\section{Radiation trapping: line parameters from trapped decay rates}

Resonance photons in a dense gas are absorbed and re-emitted on their way to the wall, which slows the decay of the excitation. We derive the trapped decay rate and combine it with one transmission measurement to find the Einstein coefficient $A$, the self-broadening coefficient $\beta$ and the quenching coefficient $\kappa$ of a model process gas in a discharge afterglow.

\subsection*{Transmission of a line}

Two-level atoms of uniform ground-state density $n$ fill an infinite cylinder of radius $R$ with non-reflecting walls. Excited atoms are quenched at the rate $\kappa n$. Their transport, stimulated emission and the photon flight time are left out. Emission is isotropic and frequency redistribution is complete: each photon is drawn from the normalised profile $\phi(\Delta)$, with $\Delta$ the detuning in angular frequency, whatever frequency was absorbed. For wavelength $\lambda$ and ratio $w$ of upper to lower statistical weight, the absorption coefficient and the probability of flying a distance $r$ unabsorbed are
\begin{equation}
k(\Delta)=\frac{w\lambda^2An}{4}\,\phi(\Delta),\qquad
T(r)=\int\phi\,e^{-kr}\,d\Delta . \label{eq:T}
\end{equation}
The mean flight length $\int_0^\infty T\,dr=\int(\phi/k)\,d\Delta$ is the integral of a constant over all detunings. It diverges, so no mean free path exists.

A Doppler line has $\phi=e^{-x^2}/(\sqrt\pi\Delta_D)$, where $x=\Delta/\Delta_D$ and $\Delta_D=(2\pi/\lambda)\sqrt{2k_B\Theta/M}$ for temperature $\Theta$ and atomic mass $M$. With $k_0=k(0)$, $\tau=k_0r$ and the substitution $y=\tau e^{-x^2}$,
\begin{equation}
T=\frac{1}{\sqrt\pi}\int_{-\infty}^{\infty}e^{-x^2-\tau e^{-x^2}}dx
=\frac{1}{\tau\sqrt\pi}\int_0^\tau\frac{e^{-y}\,dy}{\sqrt{\ln(\tau/y)}}
\simeq\frac{1}{\tau\sqrt{\pi\ln\tau}} , \label{eq:TD}
\end{equation}
the last form for $\ln\tau\gg1$.

A Lorentz line of full width $\Delta_L$ has wings $\phi=\Delta_L/(2\pi\Delta^2)$, in which $kr=\Delta_r^2/\Delta^2$ with $\Delta_r=\frac12\Delta_L\sqrt{k_0r}$. For $\Delta_r\gg\Delta_L$ the wings carry the transmission:
\begin{equation}
T\simeq\frac{\Delta_L}{\pi}\int_0^\infty e^{-\Delta_r^2/\Delta^2}\frac{d\Delta}{\Delta^2}
=\frac{1}{\sqrt{\pi k_0r}} . \label{eq:TL}
\end{equation}
Convolution with the Doppler profile preserves the far wings. Equation~\eqref{eq:TL} therefore holds for a Voigt line too when $\Delta_r\gg\Delta_D$ lies in these wings, with $k_0$ the peak of the Lorentz component.

\subsection*{Escape factors of the cylinder}

The excited density $N$, taken uniform along the axis and symmetric about it, obeys Holstein's equation
\begin{equation}
\frac{\partial N}{\partial t}=-(A+\kappa n)N+A\int G(|\mathbf r-\mathbf r'|)\,N(\mathbf r')\,d^3r',
\qquad G(r)=-\frac{T'(r)}{4\pi r^2}.
\end{equation}
Its slowest mode decays at the rate $\gamma=gA+\kappa n$, where the escape factor $g$ is the lowest eigenvalue of $1-G$ for functions that vanish outside the cylinder.

Both tails have the form $T(r)\simeq T(R)(R/r)^s$, with $s=1/2$ for the Lorentz line and, to leading order in $1/\ln k_0R$, $s=1$ for the Doppler line. At wavenumbers $q$ of order $1/R$ the Fourier transform of the kernel is then
\begin{equation}
1-\tilde G(q)=-\int_0^\infty T'(r)\Bigl(1-\frac{\sin qr}{qr}\Bigr)dr\simeq b_s\,T(R)\,(qR)^s ,
\end{equation}
where $b_s=s\int_0^\infty u^{-1-s}(1-\sin u/u)\,du$, so that $b_{1/2}=\sqrt{2\pi}/3$ and $b_1=\pi/4$. A grey medium, with $T=e^{-kr}$, gives instead $1-\tilde G\simeq q^2/(3k^2)$ for $q\ll k$, hence diffusion and $g\propto(kR)^{-2}$.

Let $\rho$ be the distance from the axis in units of $R$, and $F(Q)=\int_0^1f(\rho)J_0(Q\rho)\rho\,d\rho$ the Hankel transform of a trial function $f$. The variational principle gives
\begin{equation}
g=c_sT(R),\qquad c_s=b_s\mu_s,\qquad
\mu_s=\min_f\frac{\int_0^\infty Q^{s}F^2\,Q\,dQ}{\int_0^1f^2\rho\,d\rho}.
\end{equation}
We expand $f$ in the functions $(1-\rho^2)^p$ with $p=i+s/2$ and $i=0,1,\dots$, whose transforms are $2^p\Gamma(p+1)J_{p+1}(Q)/Q^{p+1}$. The Weber--Schafheitlin integral gives the matrix $H$ of the numerator, and direct integration the matrix $S$ of the denominator:
\begin{equation}
H_{ij}=\frac{2^{s-1}(i+j)!\,\Gamma(1+\frac s2)\,\Gamma(i+1+\frac s2)\,\Gamma(j+1+\frac s2)}{i!\,j!\,\Gamma(i+j+2+\frac s2)},
\qquad S_{ij}=\frac{1}{2(i+j+s+1)} .
\end{equation}
The lowest root of $\det(H-\mu S)=0$ bounds $\mu_s$ from above. Six functions give $\mu_{1/2}=1.344$ and $\mu_1=2.006$, and thus
\begin{equation}
g_{\rm Lorentz}=\frac{c_{1/2}}{\sqrt{\pi k_0R}},\qquad
g_{\rm Doppler}=\frac{c_1}{k_0R\sqrt{\pi\ln k_0R}} , \label{eq:g}
\end{equation}
with $c_{1/2}=1.123$ and $c_1=1.576$. Four functions give the same coefficients to the figures shown.

For resonance broadening we set $\Delta_L=\beta n$, on the premise $\beta n\gg A$. Since $\phi(0)=2/(\pi\Delta_L)$, Eq.~\eqref{eq:T} gives $k_0=w\lambda^2A/(2\pi\beta)$, and the radiative part of the rate is independent of density. With a reference radius $R_0$,
\begin{equation}
\gamma=B\sqrt{\frac{R_0}{R}}+\kappa n,\qquad
B=\frac{c_{1/2}}{\lambda}\sqrt{\frac{2A\beta}{wR_0}} . \label{eq:rate}
\end{equation}
Such rates fix $\kappa$ and the product $A\beta$. Separating $A$ from $\beta$ requires a datum of another kind.

\subsection*{Data}

The model gas has the assumed parameters $\lambda=105$~nm, $w=3$ and $M=40$~amu, and is held at $300$~K. All results below belong to this model. The data are made for the exercise and rounded. The late-time decay rates have independent relative standard errors of $2\,\%$.

\begin{center}
\begin{tabular}{ccc}
\hline
 & \multicolumn{2}{c}{$\gamma$ (ms$^{-1}$)}\\
$R$ (cm) & $n=2 \times 10^{18}$ cm$^{-3}$ & $n=6 \times 10^{18}$ cm$^{-3}$\\
\hline
$0.25$ & $166$ & $169$\\
$1.0$ & $83.1$ & $93.3$\\
$4.0$ & $44.4$ & $51.6$\\
\hline
\end{tabular}
\end{center}

The further datum comes from a dilute cell of length $L=1.0$~cm and density $n_0=10^{13}$~cm$^{-3}$, whose line is taken as purely Doppler broadened. A beam with that same profile has the direct transmission $T=0.210$, with an independent standard error $\sigma_T=0.004$. Lengths, densities and temperature are treated as free of error unless stated otherwise.

\subsection*{Inversion and errors}

Equation~\eqref{eq:rate} is linear in $\mathbf p=(B,\kappa)^{\mathsf T}$. For reading $m$ with fixed standard error $\sigma_m$, define $z_m=\gamma_m/\sigma_m$, $X_{m1}=\sqrt{R_0/R_m}/\sigma_m$ and $X_{m2}=n_m/\sigma_m$. Minimising $\chi^2=|X\mathbf p-\mathbf z|^2$ gives
\begin{equation}
\mathbf p=CX^{\mathsf T}\mathbf z,\qquad C=(X^{\mathsf T}X)^{-1}.
\end{equation}
The errors $\delta\mathbf z$ have unit covariance, so $\langle\delta\mathbf p\,\delta\mathbf p^{\mathsf T}\rangle=CX^{\mathsf T}XC=C$. With $R_0=1.0$~cm,
\begin{equation}
B=(80.1\pm1.2)\ \mathrm{ms^{-1}},\qquad
\kappa=2.0 \times 10^{-15}\ \mathrm{cm^3\,s^{-1}},
\end{equation}
and $\sigma_\kappa/\kappa=11\,\%$. The fit has $\chi^2=2.3$ for four degrees of freedom. Replacing $\sqrt{R_0/R}$ by the $(R_0/R)^2$ of grey diffusion at fixed $k$ gives $\chi^2=2000$, so the data reject that law.

How clearly do the six rates distinguish the two laws? Plotted against $\sqrt{R_0/R}$ with $R_0=1.0$~cm, the rates at $n=2 \times 10^{18}$ and $6 \times 10^{18}$~cm$^{-3}$ follow the two parallel lines of Eq.~\eqref{eq:rate}, whose slope is $B$ and whose intercepts are the quenching rates $\kappa n$. The best grey-diffusion fit rises as the fourth power of this variable and falls far below both readings at $R=R_0$.

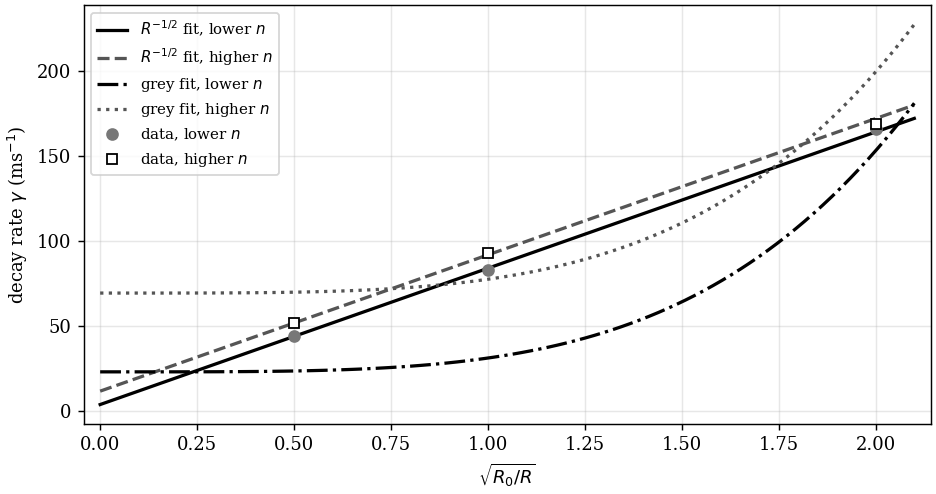

The first integral in Eq.~\eqref{eq:TD} decreases monotonically with $\tau$, so the transmission determines a unique optical depth, $\tau=2.65$. Equations~\eqref{eq:T} and \eqref{eq:rate} then yield
\begin{align}
A&=\frac{4\sqrt\pi\,\Delta_D\,\tau}{w\lambda^2n_0L}=1.20 \times 10^{8}\ \mathrm{s^{-1}},\\
\beta&=\frac{wR_0\lambda^2B^2}{2c_{1/2}^2A}=7.01 \times 10^{-9}\ \mathrm{cm^3\,s^{-1}}.
\end{align}
The escape factor at $R_0$ is $B/A=6.67 \times 10^{-4}$.

Logarithmic differentiation carries the errors through to first order:
\begin{equation}
\delta\ln A=-\frac{\delta\ln T}{\eta},\qquad
\delta\ln\beta=2\,\delta\ln B-\delta\ln A ,
\end{equation}
where the sensitivity of the transmission is
\begin{equation}
\eta=-\frac{d\ln T}{d\ln\tau}
=\frac{\tau}{\sqrt\pi\,T}\int_{-\infty}^{\infty}e^{-2x^2-\tau e^{-x^2}}dx=1.23 .
\end{equation}
Because $B$ and $T$ are independent,
\begin{equation}
\frac{\sigma_A}{A}=\frac{\sigma_T}{\eta T}=1.6\,\%,\qquad
\frac{\sigma_\beta}{\beta}=\sqrt{4\frac{\sigma_B^2}{B^2}+\frac{\sigma_A^2}{A^2}}=3.3\,\% .
\end{equation}
The shared term $\delta\ln A$ gives $A$ and $\beta$ the correlation coefficient $-(\sigma_A/A)/(\sigma_\beta/\beta)=-0.47$. A common relative error $\epsilon$ in all densities would rescale the second column of $X$ and $n_0$. It would shift $\kappa$ and $A$ by the fraction $-\epsilon$ and $\beta$ by $+\epsilon$, and leave $B$ and $A\beta$ unchanged.

A trapped rate in the Doppler regime would determine $A$ less well than the transmission does. Since $k_0\propto A$, the coefficient cancels from $g_{\rm Doppler}A$ except in the logarithm, and Eq.~\eqref{eq:g} gives
\begin{equation}
\frac{d\ln(g_{\rm Doppler}A)}{d\ln A}=-\frac{1}{2\ln k_0R}.
\end{equation}
At $k_0R=100$ a relative error in that rate is multiplied by $9.2$, against $1/\eta=0.82$ for the transmission.

Finally, the inferred values satisfy the premises on the line shapes. At the smallest radius and lower density, $\Delta_r$ evaluated at $r=R$ equals $160\,\Delta_D$ and $240\,\Delta_L$, as Eq.~\eqref{eq:TL} requires. Adding the natural width to $\Delta_L$ would multiply the radiative rate by $\sqrt{1+A/(\beta n)}$, a change of at most $0.43\,\%$, which is below the error of the rates. In the dilute cell the Lorentz width is small against the Doppler width: $(A+\beta n_0)/\Delta_D=0.0057$.